# The fastest-growing ripple on a stressed surface and the eighth-power stress law

## Premises

**Student:** A ripple adds area to a flat surface, and area costs energy. Why should a stressed crystal grow one?

**Lecturer:** Because the ripple also releases elastic energy. We shall compute both contributions, combine them into a chemical potential, and let atoms diffuse down its gradient. The results hold under six premises.

1. **Geometry.** A cubic crystal fills the region $y<h(x,t)$, with $x$, $y$ and $z$ along its cube axes. Nothing depends on $z$, and there is no displacement along $z$. This is plane strain, the state of a plate bent into a cylinder about the $z$ axis.
2. **Load.** When the surface is flat, $h=0$, the stresses in the $xy$ plane are $\sigma_{xx}=\sigma$ and $\sigma_{yy}=\sigma_{xy}=0$, with tension positive. The mean strain along $x$ is held fixed, and the surface is free of traction. The crystal is treated as a uniformly stressed half-space.
3. **Elasticity.** The crystal is linearly elastic, with $C_{11}>|C_{12}|$ and $C_{44}>0$. It contains no dislocations or cracks, has a uniform temperature $T$, and is in mechanical equilibrium at every instant.
4. **Surface energy.** The surface has a free energy $\gamma$ per unit area, independent of orientation and strain. Lengths, areas and the volume per atom $\Omega$ are measured in the unstrained crystal, so the surface exerts no force on the bulk.
5. **Transport.** Matter moves by surface diffusion, with no evaporation, deposition or bulk diffusion. The mobile atoms are dilute and in local equilibrium with the crystal beneath them. Their areal density $\nu_s$ and diffusion coefficient $D_s$ are taken as constants, independent of $\sigma$.
6. **Small slope.** The profile is $h=A(t)\cos kx$ with $k>0$ and $k|A|\ll1$. Stresses and fluxes are kept to first order in $A$.

**Student:** A single cosine looks like a very special surface.

**Lecturer:** To first order the equations are linear in $h$ and unchanged by a shift along $x$. Each Fourier component of a profile $h(x)$ therefore evolves independently, and solving for one cosine of arbitrary $k$ solves for their sum.

## The chemical potential of a surface atom

**Lecturer:** Let $w$ be the elastic energy per unit volume. The free energy of one period of the ripple, per unit length along $z$, is

$$F=\iint_{y<h} w\,dx\,dy+\gamma\int\sqrt{1+h_x^2}\,dx , \tag{1}$$

where $h_x=\partial h/\partial x$. Now change the profile by a small periodic amount $\delta h(x)$. Varying the second term and integrating by parts gives

$$\gamma\int\frac{h_x\,\delta h_x}{\sqrt{1+h_x^2}}\,dx=\gamma\int\kappa\,\delta h\,dx,\qquad \kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}} .$$

With this sign convention the curvature $\kappa$ is positive on a crest. The first term of (1) changes by $\int w\,\delta h\,dx$, with $w$ taken at the surface, because the added layer joins the lattice at the local strain.

**Student:** You have left something out. Adding that layer changes the strain throughout the crystal, and that must change the energy too.

**Lecturer:** Call the resulting displacement $\delta u_i$ and the resulting strain $\delta\varepsilon_{ij}$, with repeated indices summed. Equilibrium means $\partial_j\sigma_{ij}=0$, so the divergence theorem turns your contribution into a boundary integral:

$$\iint\sigma_{ij}\,\delta\varepsilon_{ij}\,dx\,dy=\oint\sigma_{ij}n_j\,\delta u_i\,d\ell .$$

Here $n_j$ is the outward normal and $\ell$ is arc length. On the free surface the traction $\sigma_{ij}n_j$ vanishes. On a horizontal line far below, it vanishes as well, since $\sigma_{yy}$ and $\sigma_{xy}$ tend to zero there. The two sides of the period cancel, because the stress is periodic and, at fixed mean strain, so is $\delta u_i$. Your contribution is zero to first order in $\delta h$, which leaves

$$\delta F=\int(w+\gamma\kappa)\,\delta h\,dx . \tag{2}$$

The layer on the interval $dx$ contains $\delta h\,dx/\Omega$ atoms per unit length along $z$. The free energy per added atom, measured from that of a flat unstressed crystal, is therefore

$$\mu=\Omega\,(w+\gamma\kappa). \tag{3}$$

For our cosine, $\kappa=k^2A\cos kx$ to first order. It remains to find $w$ along the rippled surface.

## The stress under a ripple

**Student:** Why not put $\sigma_{xx}=\sigma$ everywhere? The ripple is small.

**Lecturer:** Then $w$ would be constant and you would miss a term of the same order as the curvature. A uniform stress leaves a traction on a tilted surface. The outward normal is proportional to $(-h_x,\,1)$, so zero traction requires

$$-h_x\sigma_{xx}+\sigma_{xy}=0,\qquad -h_x\sigma_{xy}+\sigma_{yy}=0\qquad\text{at }y=h .$$

Write the stress as the uniform part plus a correction $\delta\sigma_{ij}$ of order $A$. Products of $h_x$ with a correction are of second order, and so is the change from evaluating a correction at $y=0$ instead of $y=h$. The conditions become

$$\delta\sigma_{xy}=\sigma h_x=-\sigma kA\sin kx,\qquad \delta\sigma_{yy}=0\qquad\text{at }y=0 . \tag{4}$$

To first order, the ripple acts as a periodic shear load on a flat half-space.

**Student:** And now you will treat the crystal as isotropic, although it is cubic.

**Lecturer:** We can keep the cubic constants. In plane strain Hooke's law reads $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}$, $\sigma_{yy}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy}$ and $\sigma_{xy}=2C_{44}\varepsilon_{xy}$. Its inverse is

$$\varepsilon_{xx}=s_1\sigma_{xx}+s_2\sigma_{yy},\qquad \varepsilon_{yy}=s_2\sigma_{xx}+s_1\sigma_{yy},\qquad 2\varepsilon_{xy}=\frac{\sigma_{xy}}{C_{44}}, \tag{5}$$

with

$$s_1=\frac{C_{11}}{C_{11}^2-C_{12}^2},\qquad s_2=-\frac{C_{12}}{C_{11}^2-C_{12}^2}.$$

Force balance is satisfied identically if the correction derives from an Airy function $\phi$:

$$\delta\sigma_{xx}=\phi_{yy},\qquad \delta\sigma_{yy}=\phi_{xx},\qquad \delta\sigma_{xy}=-\phi_{xy},$$

where subscripts on $\phi$ denote derivatives. The strains must come from a displacement field, which imposes the compatibility condition $\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=2\,\partial_x\partial_y\varepsilon_{xy}$. Inserting (5) and dividing by $s_1$ gives

$$\phi_{xxxx}+2\rho\,\phi_{xxyy}+\phi_{yyyy}=0,\qquad \rho=\frac{2s_2+1/C_{44}}{2s_1}. \tag{6}$$

Try $\phi\propto e^{pky}\cos kx$. Then $p^4-2\rho p^2+1=0$, and this quartic factorises as

$$(p^2-2ap+1)(p^2+2ap+1)=0,\qquad a=\sqrt{\frac{1+\rho}{2}} . \tag{7}$$

**Student:** How do you know that $a$ is real, and which roots do you keep?

**Lecturer:** Since $s_1+s_2=1/(C_{11}+C_{12})$, we have

$$1+\rho=\frac{1}{2s_1}\left(\frac{2}{C_{11}+C_{12}}+\frac{1}{C_{44}}\right),$$

which is positive by premise 3. The roots $p_1,p_2$ of the first factor in (7) have sum $2a>0$ and product 1. They are either both positive or a conjugate pair with positive real part, and in both cases they give fields that decay as $y\to-\infty$. The roots of the second factor are $-p_1$ and $-p_2$, which give growing fields and are discarded.

Write $\phi=f(y)\cos kx$. Then $\delta\sigma_{yy}=-k^2f\cos kx$ and $\delta\sigma_{xy}=kf'\sin kx$, so (4) demands $f(0)=0$ and $f'(0)=-\sigma A$. The decaying combination that meets both conditions is

$$f(y)=-\sigma A\,\frac{e^{p_1ky}-e^{p_2ky}}{k\,(p_1-p_2)} . \tag{8}$$

**Student:** With complex roots that looks like a complex stress, and with equal roots it is zero over zero.

**Lecturer:** For $a<1$ the roots are $a\pm ib$ with $b=\sqrt{1-a^2}$, and (8) becomes the real function $-\sigma A\,e^{aky}\sin(bky)/(bk)$, which decays over a depth $1/(ak)$. For $a=1$ its limit is $-\sigma A\,y\,e^{ky}$. In each case

$$f''(0)=-\sigma Ak\,\frac{p_1^2-p_2^2}{p_1-p_2}=-2a\,\sigma kA ,$$

so the stress along the surface is

$$\sigma_{xx}=\sigma\,(1-2a\,kA\cos kx). \tag{9}$$

Its magnitude is reduced on the crests and raised in the troughs.

## The critical wavelength

**Lecturer:** The stress $\sigma_{zz}$ does no work, because $\varepsilon_{zz}=0$. With (5) the energy density is

$$w=\tfrac12 s_1(\sigma_{xx}^2+\sigma_{yy}^2)+s_2\,\sigma_{xx}\sigma_{yy}+\frac{\sigma_{xy}^2}{2C_{44}} .$$

At the surface, (4) makes $\sigma_{yy}$ and $\sigma_{xy}^2$ of second order. Squaring (9) then gives, to first order,

$$w=\tfrac12 s_1\sigma^2-\frac{2\sigma^2}{M}\,kA\cos kx,\qquad M\equiv\frac{1}{a\,s_1}. \tag{10}$$

All the elastic constants enter the ripple through the single modulus $M$. For an isotropic solid, $C_{44}=(C_{11}-C_{12})/2$ gives $\rho=1$ and $a=1$. Then $M=E/(1-\nu_P^2)$, with $E$ Young's modulus and $\nu_P$ Poisson's ratio.

Insert (10) and the curvature into (3), and write $\mu_0=\tfrac12\Omega s_1\sigma^2$ for the value on the flat stressed surface:

$$\mu=\mu_0+\Omega\gamma\,k\,(k-k_c)\,A\cos kx , \tag{11}$$

$$k_c=\frac{2\sigma^2}{M\gamma},\qquad \lambda_c=\frac{2\pi}{k_c}=\frac{\pi M\gamma}{\sigma^2}. \tag{12}$$

For $k>k_c$ the curvature term dominates, and an atom has a higher chemical potential on a crest than in a trough. For $k<k_c$ the elastic term dominates and the order is reversed, so that moving atoms from troughs to crests lowers the free energy.

**Student:** Surely compression reverses that. If tension opens the troughs, compression should close them.

**Lecturer:** Reversing $\sigma$ reverses both the uniform stress and the correction in (9). The change in $w$ is proportional to their product, so it keeps its sign. Under our premises, tension and compression of equal magnitude give the same $k_c$.

We can also obtain the total energy of the ripple. Raising the amplitude by $dA$ means $\delta h=\cos kx\,dA$. Use (2) and (11), and average over a period, where $\cos kx$ averages to zero and $\cos^2kx$ to $1/2$. The free energy per unit area of the flat surface changes by $\tfrac12\gamma k(k-k_c)A\,dA$. Integrating from zero amplitude gives

$$\Delta\mathcal F=\tfrac14\,\gamma\,k\,(k-k_c)\,A^2 . \tag{13}$$

Every ripple of wavelength longer than $\lambda_c$ lowers the free energy.

## The growth rate

**Lecturer:** A mobile atom feels the force $-\partial\mu/\partial\ell$ along the surface. By the Einstein relation for dilute particles in local equilibrium, its mobility is $D_s/k_BT$, where $k_B$ is Boltzmann's constant. The number of atoms crossing a line parallel to $z$, per unit length and time, is

$$J=-\frac{D_s\nu_s}{k_BT}\,\frac{\partial\mu}{\partial\ell}. \tag{14}$$

**Student:** If the mobile atoms are in local equilibrium, their density must vary with $\mu$. How can $\nu_s$ be a constant there?

**Lecturer:** The variation along the ripple is of first order in $A$, and it multiplies a gradient that is itself of first order. It contributes to $J$ at second order, so (14) takes the density on the flat surface. For the same reason we may replace $\partial/\partial\ell$ by $\partial/\partial x$, since $d\ell=\sqrt{1+h_x^2}\,dx$.

Now count atoms. The strip between $x$ and $x+dx$ gains $-(\partial J/\partial x)\,dx$ atoms per unit time and unit length along $z$, and each brings a volume $\Omega$. Hence

$$\frac{\partial h}{\partial t}=-\Omega\,\frac{\partial J}{\partial x}=\frac{D_s\nu_s\Omega}{k_BT}\,\frac{\partial^2\mu}{\partial x^2}. \tag{15}$$

Two derivatives of (11) remove $\mu_0$ and multiply the cosine by $-k^2$. Cancelling $\cos kx$ leaves $dA/dt=\omega A$, so that $A(t)=A(0)\,e^{\omega t}$, with the growth rate

$$\boxed{\;\omega(k)=B\,(k_ck^3-k^4),\qquad B=\frac{D_s\nu_s\gamma\,\Omega^2}{k_BT}\;} \tag{16}$$

**Student:** Why is $\Omega$ squared? I expected one atomic volume.

**Lecturer:** One factor converts an energy density into an energy per atom in (3). The other converts a number of atoms into a height in (15). The dimensions agree: $D_s\nu_s$ is an inverse time, $\gamma/k_BT$ is an inverse area, and $\Omega^2$ is a length to the sixth power. Thus $B$ is a length to the fourth power per unit time, and $Bk^4$ is a rate. Without stress, $k_c=0$ and every ripple decays at the rate $Bk^4$.

## The fastest ripple

**Student:** Then I can read the winner from (13). At a given amplitude the free energy is lowest at $k=k_c/2$, so the wavelength should be $2\lambda_c$.

**Lecturer:** That ripple releases the most energy at a given amplitude, but its rate also depends on how far the atoms must travel. Comparing (13) with (16) gives

$$\omega=-\frac{4B}{\gamma}\,k^2\,\frac{\Delta\mathcal F}{A^2}.$$

The extra factor $k^2$ comes from the two gradients in (15), and it favours shorter waves. So differentiate the rate itself:

$$\frac{d\omega}{dk}=Bk^2\,(3k_c-4k).$$

This is positive for $0<k<\tfrac34k_c$ and negative for larger $k$. The global maximum therefore lies at

$$\boxed{\;k_m=\tfrac34\,k_c,\qquad \lambda_m=\tfrac43\,\lambda_c=\frac{4\pi M\gamma}{3\sigma^2}\;} \tag{17}$$

and its height is

$$\omega_m=Bk_c^4\left(\frac{27}{64}-\frac{81}{256}\right)=\frac{27}{256}\,Bk_c^4 . \tag{18}$$

Your candidate has the rate $Bk_c^4(\tfrac18-\tfrac1{16})=\tfrac{16}{256}Bk_c^4$, which is $16/27$ of the maximum.

Finally, (12) gives $k_c^4=16\sigma^8/(M\gamma)^4$. Inserting this and $B$ into (18) yields

$$\boxed{\;\omega_m=\frac{27}{16}\,\frac{D_s\nu_s\,\Omega^2}{k_BT}\,\frac{\sigma^8}{M^4\gamma^3}\;} \tag{19}$$

The wavelength (17) is set by the stress, the modulus and the surface energy. The product $D_s\nu_s$ sets the time scale and drops out of the wavelength.

**Student:** I distrust an eighth power. The elastic energy is quadratic in the stress, and we linearised everything else. Where do six more powers come from?

**Lecturer:** At a fixed wavelength you are right. The destabilising term in (16) is $2B\sigma^2k^3/(M\gamma)$, which is quadratic in $\sigma$. Equation (19), however, follows the maximum as it moves, and $k_m\propto\sigma^2$. The factor $k^3$ then supplies your six powers. One factor of $k$ comes from the stress concentration in (9), one from the gradient that drives the flux, and one from the divergence that turns flux into height. The stabilising term $Bk_m^4$ scales as $\sigma^8$ too, so their difference does. With the other parameters fixed, doubling the stress divides the fastest wavelength by 4 and multiplies its growth rate by $2^8=256$.

**Student:** But every wave longer than $\lambda_c$ grows. In what sense is one of them selected?

**Lecturer:** Each Fourier amplitude is multiplied by $e^{\omega(k)t}$, so the ratio of any other amplitude to the one at $k_m$ falls exponentially with time. To find the width of the favoured band, use

$$\omega''(k_m)=B\,(6k_ck_m-12k_m^2)=-\frac94\,Bk_c^2=-\frac{12\,\omega_m}{k_m^2}.$$

Expanding the exponent to second order about $k_m$ gives

$$e^{\omega t}\approx e^{\omega_mt}\exp\left[-\frac{(k-k_m)^2}{2\,\Delta k^2}\right],\qquad \frac{\Delta k}{k_m}=\frac{1}{\sqrt{12\,\omega_mt}} . \tag{20}$$

The expansion requires $\Delta k\ll k_m$, that is, $12\,\omega_mt\gg1$. From then on, the peak of the amplification at $k_m$ narrows as $t^{-1/2}$ for as long as the slopes satisfy premise 6.

## A bent silicon wafer

**Student:** A bent wafer violates premise 2. Its stress passes through zero at the midplane.

**Lecturer:** We can calculate the term which that gradient adds. Let the wafer's thickness $H$ be much greater than the decay depth of the correction, so that the correction dies out before the back face and the half-space solution (8) still applies. The bending stress is $\sigma(1+2y/H)$, with the midplane at $y=-H/2$. It has no $\sigma_{yy}$ or $\sigma_{xy}$ component, so the first-order conditions (4) are unchanged. A surface point at height $h$ now samples an additional stress $2\sigma h/H$, and (9) becomes

$$\sigma_{xx}=\sigma\left[1-2a\,kA\left(1-\frac{1}{akH}\right)\cos kx\right]. \tag{21}$$

In such a thick wafer the gradient thus changes the elastic term by the fraction $1/(akH)$. For $a<1$ this is also the ratio of the decay depth of the correction to the wafer thickness. Premise 2 is the limit in which that ratio tends to zero, and we can evaluate it for our example.

Take a silicon wafer of thickness 500 µm at 1300 K, with a cube face as its surface. It is bent along a cube axis to a surface stress of 400 MPa, and it deforms elastically by premise 3. The compiled elastic constants (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their temperature is not stated, and the model assumes that they apply at 1300 K.

The remaining four parameters are assumed round values: $\gamma$ = 1.2 J/m², $\Omega$ = 0.02 nm³, $D_s$ = 10⁻⁸ m²/s and $\nu_s$ = 10¹⁷ m⁻². The wavelengths and rates below are therefore those of this model wafer.

| Quantity | Equation | Value |
|---|---|---|
| Plane-strain modulus $1/s_1$ | (5) | 141 GPa |
| Anisotropy parameter $\rho$ | (6) | 0.500 |
| Decay constant $a$ | (7) | 0.866 |
| Ripple modulus $M$ | (10) | 163 GPa |
| Critical wavelength $\lambda_c$ | (12) | 3.83 µm |
| Coefficient $B$ | (16) | 2.67 × 10⁻²⁹ m⁴/s |
| Fastest wavelength $\lambda_m$ | (17) | 5.11 µm |
| Largest growth rate $\omega_m$ | (18) | 2.03 × 10⁻⁵ s⁻¹ |

**Student:** Do those numbers respect the premises that produced them?

**Lecturer:** The surface strain is $s_1\sigma$ = 0.284 %. The stress correction of the fastest ripple decays over a depth of 0.939 µm, so the fraction $1/(ak_mH)$ in (21) is 0.0019, below one percent.

Let that ripple start with an amplitude of 1 nm. It grows by a factor $e$ every 13.7 hours and reaches 10 nm after 31.5 hours. Its largest slope is then $k_mA$ = 0.012, within the small-slope premise, and the band of (20) has the relative width $\Delta k/k_m$ = 0.19.

Now bend the same model wafer half as much, to 200 MPa. The fastest wavelength becomes four times as long, 20.5 µm, and the time to grow by a factor $e$ becomes 256 times as long, 146 days.

The growth rate (16) of the model wafer is plotted against $k$ for $\sigma$ = 400 MPa and two slightly lower stresses, with $T$ = 1300 K and the other parameters fixed. Each curve peaks at three quarters of its own $k_c$ and turns negative beyond $k_c$, where ripples decay. A small drop in stress moves the peak modestly towards longer waves, since $k_m\propto\sigma^2$, but lowers it sharply, since $\omega_m\propto\sigma^8$.

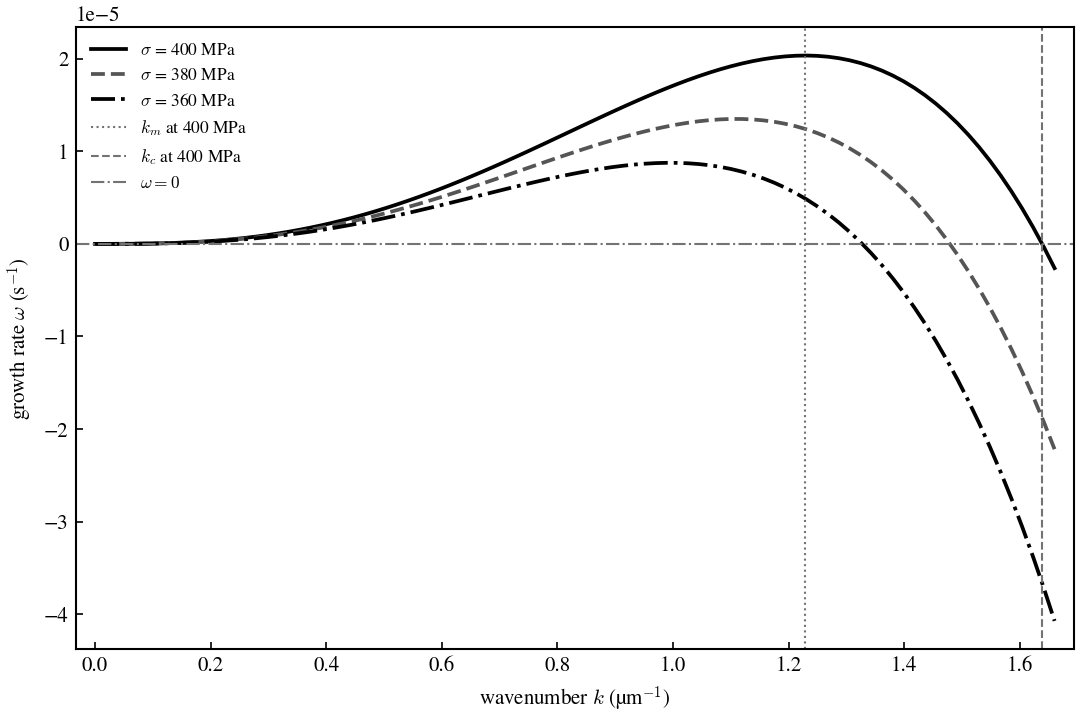

